Dear colleague,

When you equilibrate a two-level system together with its bath and change the bias from run to run, each setting gives you one spin state and one joint state. A rule that attaches a joint state to each spin state is called an assignment map, and it turns the unitary motion of the whole into a map of the spin alone. I will prove Pechukas's theorem, which says that three demands on such a rule leave no room for correlations. Then I will solve one spin coupled to one mode, where you can read off which demand fails, for which states, and what signal the correlations leave.

**The general statement**

Let $\rho$ be a density matrix of a system with finitely many levels, and let $\mathcal A(\rho)$ be a Hermitian operator of unit trace on system and bath. I call $\mathcal A$

- *linear* if $\mathcal A(p\rho_1+(1-p)\rho_2)=p\mathcal A(\rho_1)+(1-p)\mathcal A(\rho_2)$ for $0\le p\le1$, in which case it extends uniquely to a linear map on all system matrices;
- *consistent* if the trace over the bath returns the input, $\mathrm{Tr}_B\,\mathcal A(\rho)=\rho$;
- *positive* if $\mathcal A(\rho)\ge0$ for every density matrix $\rho$.

The theorem states that a map with all three properties has the form

$$\mathcal A(\rho)=\rho\otimes\tau_B, \tag{1}$$

with one bath state $\tau_B$ that does not depend on $\rho$.

The first step of the proof concerns a pure state, with projector $P$. By consistency, the projector $(1-P)\otimes1$ has zero expectation value in $\mathcal A(P)$. A positive operator that gives a projector zero expectation value is annihilated by it from both sides. Hence $\mathcal A(P)=P\otimes\tau[P]$, with a bath state $\tau[P]$ that may still depend on $P$.

The second step removes that dependence. In any two-dimensional subspace, let $P_\pm$ project on the eigenstates $|\pm\rangle$ of the Pauli matrix $\sigma_z$, and $P_{\pm x}$ on those of $\sigma_x$. Both pairs add up to the unit matrix of the subspace, so linearity gives

$$P_+\otimes\tau[P_+]+P_-\otimes\tau[P_-]=P_{+x}\otimes\tau[P_{+x}]+P_{-x}\otimes\tau[P_{-x}].$$

Take the system expectation value of this equation in $|+\rangle$, and then in $|-\rangle$. The right side gives $\tfrac12(\tau[P_{+x}]+\tau[P_{-x}])$ both times, so $\tau[P_+]$ and $\tau[P_-]$ are the same state, which I call $\tau_B$. Thus $\mathcal A(1)=1\otimes\tau_B$ in the subspace. For any other pure state in it,

$$P\otimes\tau[P]+(1-P)\otimes\tau[1-P]=1\otimes\tau_B,$$

and the expectation value in that state gives $\tau[P]=\tau_B$. Any two pure states share a two-dimensional subspace, and every density matrix is a mixture of pure states. This proves (1).

If you keep linearity and consistency for a correlated preparation, you must therefore give up positivity for some inputs. The set of $\rho$ with $\mathcal A(\rho)\ge0$ is the *compatibility domain*. It is convex, because mixtures of positive operators are positive.

For a spin, write $\rho=\tfrac12(1+\mathbf r\cdot\boldsymbol\sigma)$ with Bloch vector $\mathbf r=(x,y,z)$. The populations are $p_\pm=(1\pm z)/2$, the coherence is $\rho_{+-}=(x-iy)/2$, and the eigenvalues are $(1\pm|\mathbf r|)/2$. Let the joint unitary $U_t$ be the same for all preparations. Then $\rho(t)=\mathrm{Tr}_B[U_t\,\mathcal A(\rho)\,U_t^\dagger]$ preserves mixtures and the trace, so it is affine in the Bloch vector:

$$\mathbf r(t)=M_t\,\mathbf r+\mathbf c_t,\qquad \rho(t)=\Phi_t\rho+I_t. \tag{2}$$

My convention for the split is that the linear map $\Phi_t$ leaves the unit matrix unchanged and acts on the Bloch vector with the real matrix $M_t$, while $I_t=\tfrac12\mathbf c_t\cdot\boldsymbol\sigma$ is traceless and independent of $\rho$. Inside the compatibility domain, $\rho(t)$ is the partial trace of a joint density matrix and is therefore a state. Outside it, (2) propagates an operator that is not a state.

**One spin and one mode**

As a model, take one electron in a semiconductor double dot, with $\sigma_z=\pm1$ labelling the dot, and a bath of one vibrational mode. The spin-boson Hamiltonian is

$$H=\frac{\varepsilon}{2}\sigma_z+\frac{\Delta}{2}\sigma_x+\hbar\omega\,b^\dagger b+\hbar\omega\lambda\,\sigma_zQ,\qquad Q=b+b^\dagger.$$

Here $\varepsilon$ is the bias, $\Delta$ the tunnelling energy, $\lambda$ a real dimensionless coupling, and $[b,b^\dagger]=1$. I set $\Delta=0$ except during one short pulse. My premise for the preparation is that a thermostat, which can also move the electron between the dots, leaves spin and mode in the Gibbs state of $H$ at temperature $T$. From $t=0$ on they are isolated.

With the displacement operator $D(\alpha)=\exp(\alpha b^\dagger-\alpha^*b)$, completing the square in the sector $\sigma_z=\pm1$ gives

$$H_\pm=\pm\frac{\varepsilon}{2}-\hbar\omega\lambda^2+\hbar\omega\,D(\mp\lambda)\,b^\dagger b\,D(\mp\lambda)^\dagger.$$

The two sectors hold the same oscillator displaced in opposite directions, so their oscillator partition functions are equal and cancel from the populations. If $\tau_0$ is the thermal state of the uncoupled mode and $\tau_\pm=D(\mp\lambda)\,\tau_0\,D(\mp\lambda)^\dagger$, the Gibbs state is

$$\rho_{SB}(z)=p_+\,P_+\otimes\tau_++p_-\,P_-\otimes\tau_-,\qquad z=-\tanh\frac{\varepsilon}{2k_BT}. \tag{3}$$

Your bias sweep moves the spin along the $z$ axis of the Bloch ball, while $\tau_\pm$ stay fixed. The state of the mode alone is $\rho_B=p_+\tau_++p_-\tau_-$, and the correlated part of (3) is

$$\chi=\rho_{SB}-\rho\otimes\rho_B=\frac{1-z^2}{4}\,\sigma_z\otimes(\tau_+-\tau_-).$$

Since $Q$ has the mean $\mp2\lambda$ in $\tau_\pm$, the covariance of $\sigma_z$ and $Q$ is $-2\lambda(1-z^2)$.

On the axis, then, (3) is linear, consistent and positive, and for $\lambda\ne0$ it is correlated. This does not contradict the theorem, whose second step needed the states $P_{\pm x}$. At the poles, reached as limits of infinite bias, (3) is a product, as the first step demands. But the poles carry different bath states, whereas the second step would make them equal. No extension of (3) to the whole ball can have all three properties.

**How far the preparation can be extended**

In the representation where $Q$ is diagonal, Mehler's formula gives the thermal state as

$$\tau_0(Q,Q')=\frac{1}{\sqrt{2\pi\nu}}\exp\left[-\frac{(Q+Q')^2}{8\nu}-\frac{\nu(Q-Q')^2}{8}\right],\qquad \nu=\coth\frac{\hbar\omega}{2k_BT}.$$

The kernels of $\tau_\pm$ follow by adding $\pm2\lambda$ to both arguments. Their diagonals $w_\pm(Q)$ are normalised Gaussians of variance $\nu$ centred on $\mp2\lambda$, with the overlap

$$F=\int\sqrt{w_+(Q)\,w_-(Q)}\;dQ=e^{-2\lambda^2/\nu}. \tag{4}$$

Any linear, consistent extension of (3) has the form $\mathcal A(\rho)=\rho_{SB}(z)+C$, where $C$ is linear in $x$ and $y$. Suppose that it is positive both at $(x,y,z)$ and at the mirror point $(-x,-y,z)$. Then $\rho_{SB}+C$ and $\sigma_z(\rho_{SB}-C)\sigma_z$ are both positive, and so is their average, which I call $X$. Regard $X$ as a $2\times2$ matrix in the spin, with bath operators as entries. The diagonal blocks of $C$ cancel in the average, so $X_{\pm\pm}=p_\pm\tau_\pm$. The off-diagonal blocks survive, and consistency gives $\mathrm{Tr}\,X_{+-}=\rho_{+-}$.

At each $Q$ the four numbers $X_{ss'}(Q,Q)$, with $s,s'=\pm$, form a positive matrix. Its determinant cannot be negative, so

$$|X_{+-}(Q,Q)|\le\sqrt{p_+p_-\,w_+(Q)\,w_-(Q)}.$$

Integration over $Q$ gives $|\rho_{+-}|\le F\sqrt{p_+p_-}$, which in terms of the Bloch vector reads

$$\frac{x^2+y^2}{F^2}+z^2\le1. \tag{5}$$

No linear, consistent extension is positive at both points of a mirror pair outside this ellipsoid. Positivity on the whole ball requires $F=1$. At finite temperature that means $\lambda=0$, and (3) then reduces to $\rho\otimes\tau_0$. We have recovered the product form of the equilibrium states by a route independent of the general proof.

The bound (5) can be reached. Expanding the shifted square in the kernel gives

$$\tau_\pm=F\,e^{\mp\kappa Q}\,\tau_0\,e^{\mp\kappa Q},\qquad \kappa=\lambda/\nu.$$

Define $K=e^{-\kappa Q}\tau_0\,e^{\kappa Q}$. Its kernel has the same diagonal as that of $\tau_0$, so $\mathrm{Tr}\,K=1$. The assignment

$$\mathcal A(\rho)=\begin{pmatrix}p_+\tau_+&\rho_{+-}K\\ \rho_{-+}K^\dagger&p_-\tau_-\end{pmatrix}=F\,W(\tilde\rho\otimes\tau_0)\,W \tag{6}$$

is then linear and consistent, and it agrees with (3) on the axis. In the second form, $W=e^{-\kappa\sigma_zQ}$ is Hermitian and $\tilde\rho$ is the matrix with Bloch vector $(x/F,\,y/F,\,z)$. Inside the ellipsoid $\tilde\rho$ is positive, and hence so is (6). Outside it (6) cannot be positive, because it has the block structure of $X$, for which positivity implies (5).

The compatibility domain of (6) is therefore the ellipsoid (5). It fills the fraction $F^2$ of the volume of the Bloch ball, and for $\lambda\ne0$ it touches the surface at the two poles and nowhere else.

**The signal after one pulse**

At $t=0$, switch the bias suddenly to zero, so that all preparations evolve under the same unitary. Open the barrier for a pulse of area $\int\Delta\,dt/\hbar=\pi/2$, which I take to be instantaneous. It applies $V=e^{-i\pi\sigma_x/4}=(1-i\sigma_x)/\sqrt2$ to the spin. Then wait for a time $t$ with $\varepsilon=\Delta=0$ and measure the Bloch vector. Below, $x,y,z$ without an argument are the values before the pulse.

The pulse turns the off-diagonal block of any joint operator $X$ into

$$X'_{+-}=\tfrac12\left(iX_{++}-iX_{--}+X_{+-}+X_{-+}\right).$$

It also turns the $y$ component of the spin into the $z$ component, which is conserved afterwards, so $z(t)=y$. During the wait the two sectors evolve with $U_\pm=e^{-iH_\pm t/\hbar}$, and the coherence is $\rho_{+-}(t)=\mathrm{Tr}[X'_{+-}U_-^\dagger U_+]$. The displaced form of $H_\pm$ gives

$$U_-^\dagger U_+=D(\lambda)\,D(-2\lambda e^{i\omega t})\,D(\lambda)=D(\alpha),\qquad \alpha=2\lambda(1-e^{i\omega t}).$$

Here I used $D(\alpha_1)D(\alpha_2)=e^{i\,\mathrm{Im}(\alpha_1\alpha_2^*)}D(\alpha_1+\alpha_2)$ twice, and the two phases cancel.

We need the trace of $D(\alpha)$ with each of the four bath operators in (6). The thermal average is $\mathrm{Tr}[\tau_0D(\alpha)]=e^{-\nu|\alpha|^2/2}$. The commutator of $b$ and $b^\dagger$ gives $D(a)^\dagger D(\alpha)D(a)=e^{2ia\,\mathrm{Im}\,\alpha}D(\alpha)$ for real $a$, and $e^{\kappa Q}D(\alpha)e^{-\kappa Q}=e^{2\kappa\,\mathrm{Re}\,\alpha}D(\alpha)$. It follows that

$$\mathrm{Tr}[\tau_\pm D(\alpha)]=Ge^{\pm i\varphi},\qquad \mathrm{Tr}[KD(\alpha)]=Ge^{\eta},\qquad \mathrm{Tr}[K^\dagger D(\alpha)]=Ge^{-\eta},$$

where

$$G=e^{-4\lambda^2\nu(1-\cos\omega t)},\qquad \varphi=4\lambda^2\sin\omega t,\qquad \eta=\frac{4\lambda^2}{\nu}(1-\cos\omega t).$$

Adding the four terms gives

$$\rho_{+-}(t)=\frac G2\left(iz\cos\varphi-\sin\varphi+x\cosh\eta-iy\sinh\eta\right).$$

The real and imaginary parts, together with $z(t)=y$, give the affine map (2) in closed form:

$$\begin{pmatrix}x(t)\\y(t)\\z(t)\end{pmatrix}=\begin{pmatrix}G\cosh\eta&0&0\\0&G\sinh\eta&-G\cos\varphi\\0&1&0\end{pmatrix}\begin{pmatrix}x\\y\\z\end{pmatrix}+\begin{pmatrix}-G\sin\varphi\\0\\0\end{pmatrix}. \tag{7}$$

Thus $I_t=-\tfrac12G\sin\varphi\;\sigma_x$. The offset and the third column of the matrix are fixed by your equilibrium states (3), whereas the entries containing $\eta$ belong to my extension (6). Your sweep should give a value of $y(t)$ proportional to the prepared $z$, and a value of $x(t)$ that is independent of the bias.

In this experiment the offset distinguishes (3) from every assignment of the form (1). For the unpolarised spin, (1) gives $\tfrac12\,1\otimes\tau_B$, which the pulse leaves unchanged. Its off-diagonal block is zero and stays zero during the wait, so $\mathbf c_t=0$ whatever $\tau_B$ is. The equilibrium at zero bias has the same unpolarised spin, yet it develops the polarisation $x(t)=-G\sin\varphi$.

You can also separate the effect of $\chi$ from that of the bias dependence of $\rho_B$. If you replace (3) by the product $\rho\otimes\rho_B$ of its own marginals, the block after the pulse is $\tfrac i2z\rho_B$, and its trace with $D(\alpha)$ is $\tfrac i2zG(\cos\varphi+iz\sin\varphi)$. This gives the same $y(t)$ as before, but

$$x_{\rm prod}(t)=-z^2G\sin\varphi.$$

The correlated part $\chi$ supplies the remainder, $-(1-z^2)G\sin\varphi$. Neither contribution is affine in $z$, although their sum is. At zero bias the whole signal comes from $\chi$.

**Outside the domain**

Now insert the pure state $\mathbf r=(0,1,0)$, which violates (5) for $\lambda\ne0$. Equation (7) returns a vector with

$$|\mathbf r(t)|^2=1+G^2\left(\sin^2\varphi+\sinh^2\eta\right). \tag{8}$$

This exceeds 1 unless $\omega t$ is a multiple of $2\pi$, so the predicted $\rho(t)$ has a negative eigenvalue. The input $(0,F,0)$ lies on the boundary of the domain and gives

$$|\mathbf r(t)|^2=F^2+G^2\left(\sin^2\varphi+F^2\sinh^2\eta\right), \tag{9}$$

which cannot exceed 1, because (6) assigns a joint state to it.

At times when the offset is nonzero, every linear, consistent extension of (3) gives a negative eigenvalue for at least one of the inputs $(0,\pm1,0)$. Each such extension has the same $\mathbf c_t$ and obeys $z(t)=y$. It therefore sends these two inputs to $\mathbf c_t\pm\mathbf m$, with some vector $\mathbf m$ whose third component is 1. The mean of the two squared lengths is $|\mathbf c_t|^2+|\mathbf m|^2\ge1+|\mathbf c_t|^2$. At least one of the two outputs thus has a lower eigenvalue $\mu$ with

$$\mu\le\tfrac12\left(1-\sqrt{1+G^2\sin^2\varphi}\right). \tag{10}$$

You can evaluate this bound from the offset measured at zero bias, without choosing an extension.

**Numbers**

I assume a mode energy $\hbar\omega$ of 0.04 meV and a coupling $\lambda$ of 0.4, so the following values belong to this model. At a temperature of 0.2 K, the thermal energy $k_BT$ is 0.0172 meV and the variance $\nu$ is 1.218. The overlap (4) is $F=$ 0.769, and the ellipsoid fills 59.1 percent of the Bloch ball. The signal repeats with the period $2\pi/\omega$ of 103 ps.

The first table follows your bias sweep, with the readout at $\omega t=\pi/3$, which is a wait of 17.2 ps.

| $\varepsilon$ (meV) | $z$ | Covariance of $\sigma_z$, $Q$ | $x(t)$ | $y(t)$ | $x_{\rm prod}(t)$ |
|---|---|---|---|---|---|
| 0 | 0 | -0.800 | -0.356 | 0 | 0 |
| 0.02 | -0.523 | -0.581 | -0.356 | 0.301 | -0.097 |
| 0.04 | -0.821 | -0.261 | -0.356 | 0.473 | -0.240 |
| 0.08 | -0.981 | -0.030 | -0.356 | 0.565 | -0.343 |

As the bias grows, the spin approaches a pure state, the covariance goes to zero, and $x_{\rm prod}(t)$ approaches $x(t)$. This is the first step of the proof at work: a pure spin state cannot be correlated with the mode.

The second table follows the waiting time. Its last two columns give the lower eigenvalue $\mu=(1-|\mathbf r(t)|)/2$, from (8) for the pure input and from (9) for the input on the boundary.

| $\omega t$ | $t$ (ps) | Offset $-G\sin\varphi$ | $\mu$ for $(0,1,0)$ | $\mu$ for $(0,F,0)$ |
|---|---|---|---|---|
| $\pi/6$ | 8.62 | -0.283 | -0.0207 | 0.0895 |
| $\pi/3$ | 17.2 | -0.356 | -0.0384 | 0.0706 |
| $\pi/2$ | 25.8 | -0.274 | -0.0336 | 0.0805 |
| $\pi$ | 51.7 | 0 | -0.0172 | 0.1024 |

In every row the pure input gives a negative eigenvalue and the boundary input a positive one. At $\omega t=\pi/3$, the bound (10) says that any linear, consistent extension gives an eigenvalue of -0.0308 or lower for one of the inputs $(0,\pm1,0)$. The value -0.0384 from (6) obeys it.

The plot below follows both eigenvalues and the bound (10) through one period, at $\lambda=$ 0.4 and $T=$ 0.2 K. The boundary input keeps a positive eigenvalue throughout, while the pure input gives a negative one everywhere except at the two ends and never rises above the bound. At $\omega t=\pi$ the offset vanishes and the bound returns to zero, so the negative value there belongs to my extension (6), through the entries containing $\eta$.

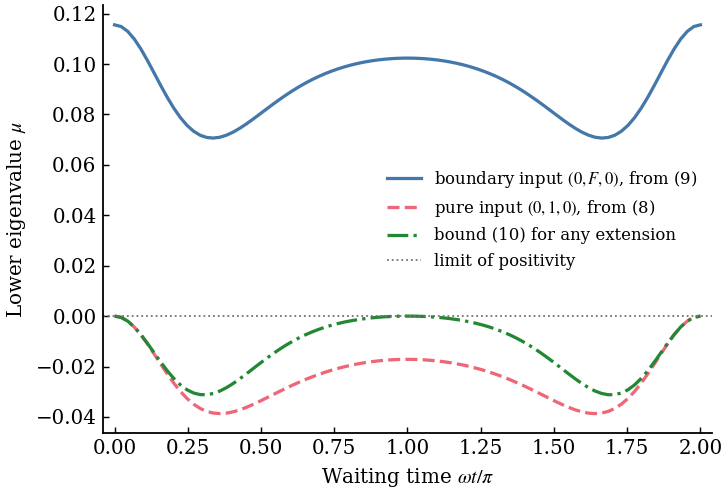

**The model beside the theorem**

For $\lambda\ne0$, each pair of the three demands can be met by a map that reproduces all your equilibrium states, so none of the three can be dropped from the theorem.

1. The map (6) is linear and consistent. Its positivity is confined to the ellipsoid.
2. The map $\rho\mapsto F\,W(\rho\otimes\tau_0)W$ is linear and positive, and it has unit trace. Its bath trace has the Bloch vector $(Fx,Fy,z)$, so it is inconsistent off the axis.
3. For a point off the axis, put $f=\sqrt{(x^2+y^2)/(1-z^2)}$, which is at most 1, and let $P$ be the pure state with Bloch vector $(x/f,\,y/f,\,z)$. Assign to that point the joint state $fP\otimes\tau_0+(1-f)\rho_{SB}(z)$, and keep (3) on the axis. This rule is positive and consistent on the whole ball. It is not of the form (1), so by the theorem it is not linear.

The theorem rests on the three demands alone. The ellipsoid and the map (7) rest in addition on the single mode, the Gibbs preparation at $\Delta=0$, the extension (6), the instantaneous pulse and the isolated evolution at zero bias. Under these premises every state of your bias sweep lies in the compatibility domain, and (7) predicts a valid density matrix for each of them at every waiting time.

If you instead prepare the pure spin state $(0,1,0)$ by some other procedure, the first step of the proof makes its joint state a product. The pulse takes that spin to $|+\rangle$, where it stays, so you will measure $\mathbf r(t)=(0,0,1)$ whatever the state of the mode. The vector of length greater than 1 in (8) comes from applying the map of one preparation to a spin state outside its compatibility domain.